# Is the Born–Oppenheimer ground energy of H₂⁺ too high or too low?

## Question

For $\mathrm{H_2^+}$ I clamp the protons a distance $R$ apart, find the lowest electronic energy $E_0(R)$, and use it as the potential for the nuclear motion. The result belongs to a product wave function, so by the variational principle I expect it to lie above the ground energy of the three-body problem. Yet the Brattsev–Epstein bounds say that it lies below. Where does my argument fail, what is the upper bound, and how far apart are the two bounds for the lowest rovibrational level?

## Answer

The number you computed is not the expectation value of the Hamiltonian in your product state. That expectation value contains one more term, a positive potential $w(R)/M$ called the diagonal correction, where $M$ is the proton mass in units of the electron mass. Leave this term out and you have a lower bound; keep it and you have an upper bound. With $T$ the kinetic energy of the relative motion of the protons and $H$ the internal three-body Hamiltonian,

$$\underbrace{\inf\operatorname{spec}(T+E_0)}_{E_-}\;\le\;\underbrace{\inf\operatorname{spec}H}_{E}\;\le\;\underbrace{\inf\operatorname{spec}(T+E_0+w/M)}_{E_+}.\tag{1}$$

Below I prove both inequalities, show that $E_+-E_-$ is of order $1/M$, and evaluate the two sides.

### 1. Premises and conventions

Take three nonrelativistic point particles with Coulomb forces, without spin-dependent terms or external fields. I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so energies are in hartree and lengths in bohr.

Let the protons be at $\mathbf X_1,\mathbf X_2$ and the electron at $\mathbf x$. With the total mass $M_t=2M+1$, define

$$\mathbf R=\mathbf X_2-\mathbf X_1,\qquad \mathbf r=\mathbf x-\tfrac12(\mathbf X_1+\mathbf X_2),\qquad \mathbf C=\frac{M\mathbf X_1+M\mathbf X_2+\mathbf x}{M_t}.$$

The chain rule gives

$$\nabla_{1,2}=\frac{M}{M_t}\nabla_C\mp\nabla_R-\tfrac12\nabla_r,\qquad \nabla_x=\frac{1}{M_t}\nabla_C+\nabla_r .$$

Insert these into the kinetic energy $-(\nabla_1^2+\nabla_2^2)/2M-\nabla_x^2/2$. All mixed derivatives cancel. After removal of the free centre-of-mass term $-\nabla_C^2/2M_t$, what remains is

$$H=T-\frac{1}{4M}\nabla_r^2+h(\mathbf R),\qquad T=-\frac1M\nabla_R^2,\tag{2}$$

$$h(\mathbf R)=-\tfrac12\nabla_r^2-\frac1{r_a}-\frac1{r_b}+\frac1R,\qquad r_{a,b}=|\mathbf r\pm\mathbf R/2|.\tag{3}$$

Thus $T$ contains the reduced mass $M/2$ of the bare protons. The middle term of (2) is the recoil of the proton pair against the electron. The clamped-nuclei Hamiltonian $h$ includes the proton repulsion and does not contain $M$.

Brackets $\langle\cdot|\cdot\rangle$ and norms $\|\cdot\|$ mean integration over $\mathbf r$ at fixed $\mathbf R$. After integration by parts, the mean energy of a normalised state $\Psi(\mathbf r,\mathbf R)$ is

$$\mathcal E[\Psi]=\int d^3R\left[\frac1M\|\nabla_R\Psi\|^2+\frac1{4M}\|\nabla_r\Psi\|^2+\langle\Psi|h|\Psi\rangle\right].\tag{4}$$

The variational principle says that the bottom of the spectrum of a self-adjoint operator bounded below is the infimum of its mean value over normalised states. For all operators here, the admissible states are the square-integrable functions with square-integrable first derivatives.

Two properties of the clamped problem serve as premises.

**P1.** For each $\mathbf R\ne0$ the bottom of the spectrum of $h$ is a nondegenerate eigenvalue $E_0$, whose normalised eigenfunction $\phi(\mathbf r;\mathbf R)$ is chosen positive (the Perron–Frobenius theorem for Schrödinger operators). Both $\phi$ and $\nabla_r\phi$ are differentiable in $\mathbf R$ in the norm $\|\cdot\|$.

**P2.** Among functions even under $\mathbf r\to-\mathbf r$, the rest of the spectrum of $h$ lies at least $g>0$ above $E_0$, with one $g$ for all $R$. This expresses that the even-parity gap is positive, is continuous in $R$, and tends to the hydrogen-like spacings $3/2$ as $R\to0$ (nuclear charge 2) and $3/8$ as $R\to\infty$.

A positive normalised ground state is unique, so it shares the symmetries of $h$. Hence $\phi$ is even in $\mathbf r$ and unchanged by a joint rotation of $\mathbf r$ and $\mathbf R$, and $E_0$ is a function of the distance $R$.

### 2. The lower bound

Take any admissible normalised $\Psi$, not necessarily a product, and define

$$\chi(\mathbf R)=\|\Psi(\cdot,\mathbf R)\|,\qquad \int\chi^2\,d^3R=1.$$

Each of the three terms in (4) can be bounded from below.

**The electronic term.** At fixed $\mathbf R$, the function $\Psi(\cdot,\mathbf R)$ is a trial function for $h(\mathbf R)$ with squared norm $\chi^2$. The variational principle for $h$ gives

$$\langle\Psi|h|\Psi\rangle\ge E_0(R)\,\chi^2 .$$

**The recoil term.** It is a squared norm with a positive coefficient, so dropping it cannot raise the energy.

**The nuclear kinetic term.** Differentiate $\chi^2=\langle\Psi|\Psi\rangle$ with respect to a Cartesian component $R_i$ and apply the Cauchy–Schwarz inequality:

$$\chi\,|\partial_i\chi|=|\operatorname{Re}\langle\Psi|\partial_i\Psi\rangle|\le\chi\,\|\partial_i\Psi\|.$$

Where $\chi>0$, divide by $\chi$, square, and sum over $i$ to obtain $|\nabla_R\chi|^2\le\|\nabla_R\Psi\|^2$. On the set where $\chi=0$, its gradient vanishes almost everywhere, so the inequality holds there too. This also shows that $\chi$ is an admissible nuclear function.

Adding the three estimates,

$$\mathcal E[\Psi]\ge\int d^3R\left[\frac1M|\nabla_R\chi|^2+E_0\,\chi^2\right]\ge E_-.\tag{5}$$

The last step is the variational principle for $T+E_0$. Since $E_-$ does not depend on $\Psi$, taking the infimum over $\Psi$ gives $E\ge E_-$. The proof used $h\ge E_0$ at each $\mathbf R$, and needed neither nondegeneracy nor the gap.

### 3. The upper bound

Now take your product state, $\Psi=\chi(\mathbf R)\,\phi(\mathbf r;\mathbf R)$, with any admissible normalised $\chi$. The nuclear gradient acts on both factors:

$$\nabla_R\Psi=\phi\,\nabla_R\chi+\chi\,\nabla_R\phi .$$

Its squared norm is

$$\|\nabla_R\Psi\|^2=|\nabla_R\chi|^2+|\chi|^2\|\nabla_R\phi\|^2+2\operatorname{Re}\left(\chi\,\nabla_R\chi^*\cdot\langle\phi|\nabla_R\phi\rangle\right).$$

Because $\phi$ is real and normalised at every $\mathbf R$,

$$\langle\phi|\nabla_R\phi\rangle=\tfrac12\nabla_R\langle\phi|\phi\rangle=0,$$

and the cross term vanishes. The other two terms of (4) contain $\|\nabla_r\Psi\|^2=|\chi|^2\|\nabla_r\phi\|^2$ and $\langle\Psi|h|\Psi\rangle=E_0|\chi|^2$. Therefore

$$\mathcal E[\chi\phi]=\int d^3R\left[\frac1M|\nabla_R\chi|^2+\left(E_0+\frac wM\right)|\chi|^2\right],\tag{6}$$

where

$$w(R)=\|\nabla_R\phi\|^2+\tfrac14\|\nabla_r\phi\|^2=\tfrac12\left(\|\nabla_1\phi\|^2+\|\nabla_2\phi\|^2\right).\tag{7}$$

The second form follows from $\nabla_{1,2}\phi=\mp\nabla_R\phi-\frac12\nabla_r\phi$, since the cross terms cancel in the sum. It shows that $w/M$ is the kinetic energy the two protons acquire through the dependence of $\phi$ on their positions.

Section 4 shows that $w$ is bounded, so $\chi\phi$ is admissible. The variational principle for $H$ then gives $E\le\mathcal E[\chi\phi]$ for every $\chi$. The infimum of (6) over $\chi$ is $E_+$, so $E\le E_+$, which completes (1). Your variational argument is therefore valid once it is applied to (6), with both parts of $w$ included.

### 4. The width of the bracket

In any normalised $\chi$, the mean values of the two nuclear operators in (1) differ by $M^{-1}\int w|\chi|^2d^3R$. Taking infima gives the first statement below. If $T+E_0$ has a normalised ground state $\chi_-$, using it as a trial function for $E_+$ gives the second:

$$\frac{\inf w}{M}\le E_+-E_-\le\frac{\sup w}{M},\qquad E_+-E_-\le\frac{\bar w}{M},\quad \bar w=\int w\,\chi_-^2\,d^3R.\tag{8}$$

The function $w$ does not depend on $M$. To conclude that the width is of order $1/M$, we still need bounds on $w$ that hold for all $R$.

**The electronic gradient.** A hydrogen-like atom of charge $Z$ has ground energy $-Z^2/2$. For any admissible $u(\mathbf r)$, therefore,

$$\tfrac12\|\nabla_r u\|^2-Z\langle u|r_a^{-1}|u\rangle\ge-\tfrac12Z^2\|u\|^2 .$$

The choice $Z=\|\nabla_r u\|/\|u\|$ yields $\langle u|r_a^{-1}|u\rangle\le\|\nabla_r u\|\,\|u\|$, and the same holds for $r_b$. Write $h_e=h-1/R$ and $\varepsilon=E_0-1/R$. Then

$$\langle u|h_e|u\rangle\ge\tfrac12\|\nabla_r u\|^2-2\|\nabla_r u\|\,\|u\|\ge\tfrac14\|\nabla_r u\|^2-4\|u\|^2,\tag{9}$$

where the last step is $(\frac12\|\nabla_r u\|-2\|u\|)^2\ge0$.

A hydrogen 1s function on one proton, used as a trial function, shows that $\varepsilon\le-\frac12$, because the attraction to the other proton lowers the energy. Put $u=\phi$ and $k=\|\nabla_r\phi\|$ in the first inequality of (9). This gives $\frac12k^2-2k\le-\frac12$, so

$$2-\sqrt3\le k\le2+\sqrt3<4.\tag{10}$$

**The nuclear gradient.** Now let $u=\partial\phi/\partial R_i$ and $V=-1/r_a-1/r_b$. Differentiating $(h_e-\varepsilon)\phi=0$ gives

$$(h_e-\varepsilon)u=-(\partial_iV-\partial_i\varepsilon)\phi .$$

Take the scalar product with $u$ and use $\langle u|\phi\rangle=0$ from section 3:

$$Q\equiv\langle u|h_e-\varepsilon|u\rangle=-\langle u|\partial_iV|\phi\rangle .$$

Each proton moves by half the change in $\mathbf R$, so $|\partial_iV|\le\frac12(r_a^{-2}+r_b^{-2})$. Hardy's inequality in three dimensions states that $\|u/r_a\|\le2\|\nabla_r u\|$, and likewise for $r_b$ and for $\phi$. Together with Cauchy–Schwarz and (10), it gives

$$Q\le\tfrac12\sum_{j=a,b}\|u/r_j\|\,\|\phi/r_j\|\le4k\|\nabla_r u\|\le16\|\nabla_r u\|.\tag{11}$$

Since $\phi$ is even in $\mathbf r$ for every $\mathbf R$, so is $u$. It is also orthogonal to $\phi$, so P2 applies and $Q\ge g\|u\|^2$. Odd states do not enter, however close to $E_0$ they lie. From (9), with $\varepsilon<0$,

$$\|\nabla_r u\|^2\le4Q+16\|u\|^2\le4Q\,(1+4/g).$$

Insert this into the square of (11) to get $Q\le2^{10}(1+4/g)$, and hence $\|u\|^2\le2^{10}(g+4)/g^2$.

Summing over the three components of $\mathbf R$ bounds the first term of $w$ from above, and (10) bounds the second term on both sides. With (8),

$$\frac{(2-\sqrt3)^2}{4M}\le E_+-E_-\le\frac1M\left[4+3\cdot2^{10}\,\frac{g+4}{g^2}\right].\tag{12}$$

Both constants are independent of $M$. Under P1 and P2 the width is thus of first order in the electron-to-proton mass ratio, and each of $E_-$ and $E_+$ differs from $E$ by at most that order. No expansion in $1/M$ was made, so (1) and (12) hold for every $M>0$.

### 5. Which level is bracketed

By the Hunziker–van Winter–Zhislin theorem, the continuous spectrum of $H$ begins at the lowest break-up threshold. Here that is a ground-state hydrogen atom, of reduced mass $M/(M+1)$, and a distant proton at rest:

$$E_{\rm th}=-\frac{M}{2(M+1)}.$$

If $E_+<E_{\rm th}$, then (1) puts $E$ below the continuum, so $E$ is an eigenvalue. By the Perron–Frobenius theorem its eigenfunction is unique and positive. It is therefore rotationally invariant and even under the proton exchange $\mathbf R\to-\mathbf R$. Multiplied by the proton spin singlet, it obeys the Pauli principle. So $E$ is the rovibrational level $v=0$, $J=0$.

Both $E_0$ and $w$ are functions of the distance $R$, and the centrifugal energy is nonnegative. The infima $E_\pm$ are therefore found among spherical functions $\chi=y(R)/R$, for which

$$-\frac1M\,y''+\left[E_0(R)+\lambda\,\frac{w(R)}M\right]y=E_\pm\,y,\qquad y(0)=0,\tag{13}$$

with $\lambda=0$ for $E_-$ and $\lambda=1$ for $E_+$.

### 6. Numbers for the ground level of H₂⁺

The one physical input is the mass ratio $M$ = 1836.15.

**The clamped problem.** Scale the electron coordinate as $\mathbf s=2\mathbf r/R$ and write $\phi=(2/R)^{3/2}f(\mathbf s;R)$, so that $f$ is normalised in $\mathbf s$. In the spheroidal coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$, an axially symmetric $f$ has

$$d^3s=2\pi(\xi^2-\eta^2)\,d\xi\,d\eta,\qquad s^2=\xi^2+\eta^2-1,$$

$$|\nabla_sf|^2=\frac{\Gamma}{\xi^2-\eta^2},\qquad \Gamma=(\xi^2-1)f_\xi^2+(1-\eta^2)f_\eta^2,$$

where subscripts on $f$ denote derivatives. Since $1/r_a+1/r_b=4\xi/[R(\xi^2-\eta^2)]$,

$$E_0(R)=\frac1R+\min_{\|f\|=1}\,2\pi\iint\left[\frac{2\Gamma}{R^2}-\frac{4\xi f^2}{R}\right]d\xi\,d\eta.\tag{14}$$

**The diagonal correction.** Stretching $\mathbf R$ at fixed $\mathbf r$ contributes $\|\partial_Rf-Df/R\|^2$ to $w$, where $\partial_Rf$ is taken at fixed $\mathbf s$ and

$$Df=\mathbf s\cdot\nabla_sf+\tfrac32f=\frac{\xi(\xi^2-1)f_\xi+\eta(1-\eta^2)f_\eta}{\xi^2-\eta^2}+\tfrac32f .$$

Turning $\mathbf R$ is equivalent to turning $\mathbf r$ the opposite way, so the two transverse components of $\nabla_R$ contribute $\|\mathbf s\times\nabla_sf\|^2/R^2$. The recoil part contributes $\|\nabla_sf\|^2/R^2$.

Integration by parts gives $\langle f|\mathbf s\cdot\nabla_sf\rangle=-\frac32$, and hence $\|Df\|^2=\|\mathbf s\cdot\nabla_sf\|^2-\frac94$. Adding the three contributions with the identity $(\mathbf s\cdot\nabla_sf)^2+|\mathbf s\times\nabla_sf|^2=s^2|\nabla_sf|^2$ yields

$$w=\|\partial_Rf\|^2-\frac2R\langle\partial_Rf|Df\rangle+\frac1{R^2}\left[2\pi\iint(\xi^2+\eta^2)\,\Gamma\,d\xi\,d\eta-\frac94\right].\tag{15}$$

As a check, a hydrogen 1s function attached to one proton has $w=\frac12$ by the second form of (7). Integrating (15) for that function at $R=2$ gives 0.50000.

**Discretisation.** Expand $f$ in the 18 functions

$$(\xi-1)^n\,\eta^{2l}\,e^{-3(\xi-1)/2},\qquad n=0,\dots,5,\quad l=0,1,2.$$

Then (14) becomes the matrix problem $(K/R^2+U/R)\,c=E_0\,Sc$, whose kinetic, potential and overlap matrices $K,U,S$ do not depend on $R$. Differentiating this equation, with the condition $c^{\mathsf T}S\,\partial_Rc=0$, gives the coefficients of $\partial_Rf$ for (15). In this basis:

| $R$ (bohr) | $E_0$ (hartree) | $w$ (atomic units) |
|---|---|---|
| 1 | -0.4518 | 0.671 |
| 3/2 | -0.5823 | 0.545 |
| 2 | -0.6026 | 0.476 |
| 5/2 | -0.5938 | 0.438 |
| 3 | -0.5776 | 0.421 |

Equation (13) is solved with sinc functions centred on 13 points from $R=3/4$ to $15/4$, with spacing $\delta=1/4$. The kinetic matrix is

$$T_{ii}=\frac{\pi^2}{3M\delta^2},\qquad T_{ij}=\frac{2(-1)^{i-j}}{M\delta^2(i-j)^2}\quad(i\ne j),$$

and the potential is diagonal. I compute $E_0$ at every grid point and take $w$ from the quartic polynomial through the five tabulated points.

A finite basis raises $E_0$, so the figures below are numerical evaluations of the bounds proved in (1). Each of three checks gives a difference below 10⁻⁶ hartree:

- enlarging the basis to $n\le6$, $l\le3$, for $E_0$ at $R=3/2$, $2$ and $5/2$;
- replacing the quartic by the parabola through the three middle points, for $E_+$;
- comparing the grid's lowest level with the closed form $a\sqrt{d/M}-a^2/4M$ for a model Morse potential $d\,(1-e^{-a(R-2)})^2$, with assumed $d$ = 0.1 and $a$ = 0.7.

**Result.** The lowest eigenvalues of (13) give

-0.597396 hartree ≤ $E$ ≤ -0.597138 hartree.

The width is 2.57 × 10⁻⁴ hartree, or 56.5 cm⁻¹. The mean in (8) is $\bar w$ = 0.473, and the width falls short of the cap $\bar w/M$ by 1.4 × 10⁻⁸ hartree.

Solving (13) for other nuclear masses, with the same $E_0(R)$ and $w(R)$, shows how the bracket (1) closes; the plot follows both bounds to either side of the proton value $M$ = 1836.15. As $M$ grows, both fall towards the clamped energy $E_0(2)$ near the bottom of the well, and the gap between them, which contains $E$, shrinks roughly as $1/M$. Throughout the range this gap is much smaller than the zero-point energy that lifts both curves above the bottom of the well.

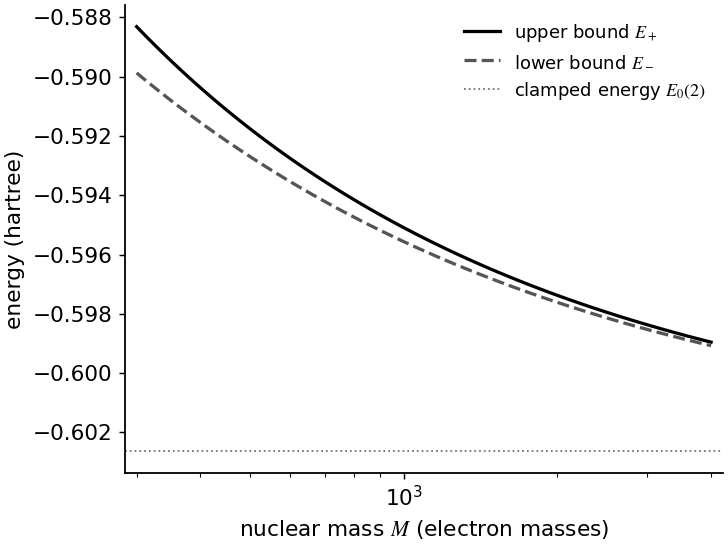

The threshold $E_{\rm th}$ = -0.499728 hartree lies above $E_+$, so the level is bound. Its dissociation energy $D_0=E_{\rm th}-E$ is bracketed by

2.6507 eV ≤ $D_0$ ≤ 2.6577 eV.